# How does a diffusion-limited reaction of acetate respond to pH, buffer, diffusivity and target size?

**Question**

I am modelling a wet-cleaning bath in which dilute acetate reacts at small spherical particles of a wiring metal. In my model the anion A⁻ reacts on contact, while the acid HA is reflected. My estimate of the rate constant is the Smoluchowski value $k_D=4\pi DR$, for diffusion coefficient $D$ and particle radius $R$, times the fraction $p$ of acetate present as A⁻.

But each molecule keeps gaining and losing its proton on the way. In which direction, and by how much, does the rate constant change if I

1. lower the pH by one unit,
2. add buffer at fixed pH,
3. halve the diffusion coefficient,
4. double the particle radius?

**Answer**

Your estimate $pk_D$ is the limit of slow switching. At a finite switching speed the rate constant of your absorbing particle lies between $pk_D$ and $k_D$, and all four responses differ from those of your estimate.

## The model

Take one fixed sphere with an unchanging surface in an unbounded solution. Both forms have the same $D$ and feel no force from the sphere. Each molecule is an independent two-state Markov gate: it closes (A⁻ → HA) at rate $a$ and opens (HA → A⁻) at rate $b$. The acetate is taken to be so dilute that the pH, and with it $a$ and $b$, is uniform. Define

$$s=a+b,\qquad p=\frac bs,\qquad \rho=\frac ab=\frac{[\mathrm H^+]}{K_a},$$

where $K_a$ is the acid constant and concentrations stand for activities.

Without buffer, let $a$ be proportional to $[\mathrm H^+]$ and $b$ independent of it. A buffer adds a second route for proton transfer. By detailed balance its two rates have the same ratio $\rho$, so at fixed pH it multiplies $a$ and $b$ by a common factor $\lambda$.

The anion reacts at contact with intrinsic rate constant $k_0=4\pi R^2\kappa$, where $\kappa$ is the surface reactivity. Your absorbing sphere is $\kappa\to\infty$. The gated rate constant $k_g$ is the steady number of reactions per unit time divided by the bulk concentration of both forms together.

## Reasoning first

A molecule forgets its protonation state in a time $1/s$, during which it diffuses a distance of order $1/q$, with $q=\sqrt{s/D}$. Within this distance of the surface, unreacted HA replenishes the A⁻ that has been consumed. The strength of this supply is set by

$$x=qR,$$

whose square compares the diffusion time $R^2/D$ with the memory time $1/s$. For the absorbing sphere this suggests four predictions.

1. **Lower pH (no buffer, $b$ fixed):** there are fewer anions, so $k_g$ falls. Switching also becomes faster, so it falls by a smaller factor than $p$.
2. **More buffer:** $p$ is unchanged, but more HA molecules open while near the sphere, so $k_g$ rises.
3. **Smaller $D$:** molecules arrive less often but stay longer, so $k_g$ falls less than in proportion to $D$.
4. **Larger $R$:** molecules arrive more often and also stay longer, so $k_g$ rises more than in proportion to $R$.

## The rate constant

Let $u(r)$ and $v(r)$ be the concentrations of A⁻ and HA at distance $r$ from the centre, divided by the total bulk concentration. In the steady state

$$D\nabla^2u=au-bv,\qquad D\nabla^2v=-(au-bv),$$

with $u\to p$ and $v\to1-p$ far away. At the surface

$$k_g=4\pi R^2D\,u'(R)=k_0u(R),\qquad v'(R)=0.$$

The combinations $n=u+v$ and $w=au-bv$ decouple into $\nabla^2n=0$ and $\nabla^2w=q^2w$. Since HA carries no flux into the sphere, their inward fluxes are $k_g$ and $ak_g$. Hence

$$n=1-\frac{k_g}{k_D}\frac Rr,\qquad w=-\frac{ak_g}{k_D(1+x)}\frac Rr\,e^{-q(r-R)}.$$

Inserting $u=(bn+w)/s$ into $k_g=k_0u(R)$ gives

$$\frac1{k_g}=\frac1{k_D}+\frac1{pk_0}+\frac{\rho}{k_D(1+x)}.\tag{1}$$

These are three resistances in series: transport, contact reaction and gating.

To connect (1) with the ungated reaction, start a permanently reactive species at uniform concentration $c=1$, and call its time-dependent rate coefficient $k(t)$. With a hat for the Laplace transform at argument $s$, the diffusion equation becomes $D\nabla^2\hat c=s\hat c-1$. Its solution with inward flux $\hat k$ is

$$s\hat c=1-\frac{s\hat k}{k_D(1+qR)}\frac Rr\,e^{-q(r-R)}.$$

The contact condition $\hat k=k_0\hat c(R)$ gives $1/(s\hat k)=1/k_0+1/[k_D(1+qR)]$, and the limit $s\to0$ gives $1/k(\infty)=1/k_0+1/k_D$. Because $1/p=1+\rho$, equation (1) is

$$\boxed{\frac1{k_g}=\frac1{k(\infty)}+\frac{a/b}{s\hat k(s)}\quad\text{at }s=a+b.}$$

For the absorbing sphere this becomes

$$k_g=k_D\,\frac{b(1+qR)}{a+b(1+qR)}.\tag{2}$$

It is below $k_D$, and it exceeds your estimate by the factor

$$\frac{k_g}{pk_D}=1+\frac{\rho x}{1+\rho+x}.\tag{3}$$

At fixed $\rho$, $k_g$ tends to $pk_D$ as $x\to0$ and to $k_D$ as $x\to\infty$.

## Signs and bounds

Let $f=k_g\rho/[k_D(1+x)]$ be the share of the gating term in (1), and let $\theta=x/(1+x)$. Both lie between 0 and 1. Logarithmic differentiation of (2) gives

$$d\ln k_g=d\ln k_D-f\,(d\ln\rho-\theta\,d\ln x),$$

where $d\ln x=d\ln R+\tfrac12\,d\ln s-\tfrac12\,d\ln D$. The four responses follow.

**Acidity.** At fixed $b$,

$$\frac{\partial\ln k_g}{\partial\ln a}=-f\left[1-\tfrac12\theta(1-p)\right]<0.$$

The factor (3) grows with both $\rho$ and $x$, and both grow with $a$. Thus $k_g$ falls by a smaller factor than $p$.

**Buffer.** At fixed $\rho$,

$$\frac{\partial\ln k_g}{\partial\ln\lambda}=\tfrac12f\theta,$$

which lies between 0 and 1/2.

**Diffusion.** At fixed $a$ and $b$,

$$\frac{\partial\ln k_g}{\partial\ln D}=1-\tfrac12f\theta,$$

which lies between 1/2 and 1. If $a$ and $b$ are instead slowed by the same factor as $D$, then $x$ and $\rho$ stay fixed and $k_g$ is proportional to $D$.

**Size.**

$$\frac{\partial\ln k_g}{\partial\ln R}=1+f\theta,$$

which lies between 1 and 2. All four predictions hold for any positive $a$, $b$, $D$ and $R$.

## Sizes of the effects

Assume the model parameters $D$ = 1 × 10⁻⁹ m²/s, $R$ = 20 nm and $b$ = 1 × 10⁶ s⁻¹. The numbers below belong to this model, not to measured acetate or to a particular metal. Start without buffer, one pH unit below $\mathrm pK_a$, so that $\rho$ = 10.

Then $p$ = 0.0909, $1/q$ = 9.53 nm and $x$ = 2.10. With $k_D$ = 2.51 × 10⁻¹⁶ m³/s, equation (2) gives $k_g$ = 5.94 × 10⁻¹⁷ m³/s, which is 2.60 times your estimate. The logarithmic slopes are −0.528 for $a$, 0.259 for $\lambda$, 0.741 for $D$ and 1.52 for $R$.

For finite changes, the table gives the new rate constant divided by the starting value of the same column. The last column uses (1) with an assumed finite reactivity $\kappa$ = 1 cm/s, held fixed throughout.

| Change | New $x$ | Estimate $pk_D$ | Absorbing sphere | Finite $\kappa$ |
|---|---|---|---|---|
| pH down one unit | 6.36 | 0.109 | 0.290 | 0.114 |
| pH up one unit | 0.894 | 5.50 | 2.77 | 5.14 |
| Buffer, $\lambda$ = 10 | 6.63 | 1 | 1.83 | 1.03 |
| $D$ halved | 2.97 | 1/2 | 0.600 | 0.955 |
| $D$, $a$ and $b$ halved | 2.10 | 1/2 | 1/2 | 0.933 |
| $R$ doubled | 4.20 | 2 | 2.89 | 3.89 |

Lowering the pH by one unit therefore slows the absorbing sphere by a factor of 3.45, where your estimate gives 9.18. The buffer speeds it up by 83% without changing the bulk fraction of anions.

## What finite reactivity changes

For the assumed $\kappa$, the contact term $1/(pk_0)$ makes up 93% of $1/k_g$ at the starting point. This term depends on neither $D$ nor the switching speed, and it scales as $1/R^2$. Accordingly the last column responds less to buffer and diffusion, and more to size.

Faster switching at fixed pH reduces the gating term in (1) and leaves the other two unchanged. The gain from buffer is therefore bounded by $1/(1-f)$, with $f$ taken at the starting point. This ceiling is 4.23 for the absorbing sphere and 1.06 for the finite $\kappa$.

The two cases also differ in the acid limit, $a\to\infty$ at fixed $b$, where (2) and (1) give

$$k_g\simeq4\pi R^2\,b\sqrt{\frac Da}\quad(\text{absorbing}),\qquad k_g\simeq\frac{k_0b}{a}\quad(\text{finite }\kappa).$$

In this limit the absorbing sphere loses half a decade of rate constant per pH unit, while a sphere of finite reactivity loses a full decade.

The approach to the acid limit appears when (2) and (1), divided by $k_D$, are plotted against $\rho$ without buffer, at fixed $D$ = 1 × 10⁻⁹ m²/s, $R$ = 20 nm and $b$ = 1 × 10⁶ s⁻¹; each decade to the right is one pH unit lower. The absorbing sphere agrees with your estimate $pk_D$ at small $\rho$, then lies increasingly far above it and approaches its limiting line of slope −1/2. The curve for $\kappa$ = 1 cm/s stays below your estimate and ends parallel to it, with slope −1.

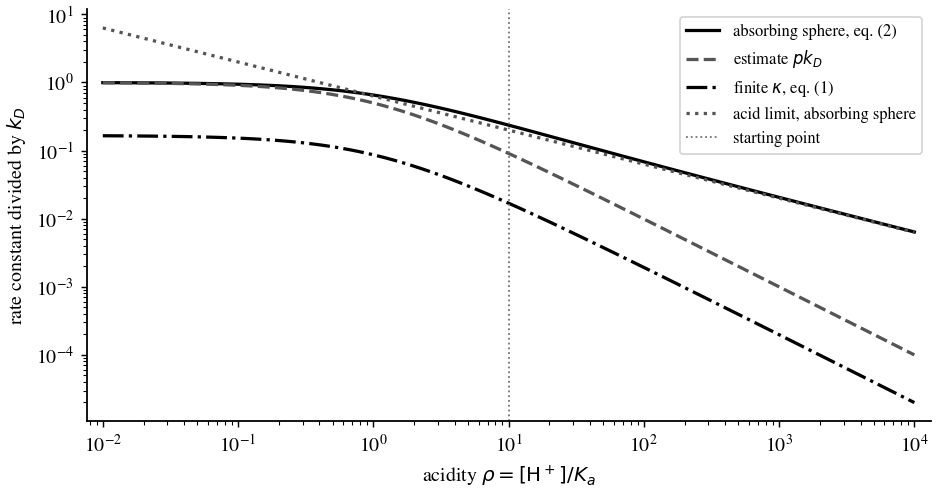

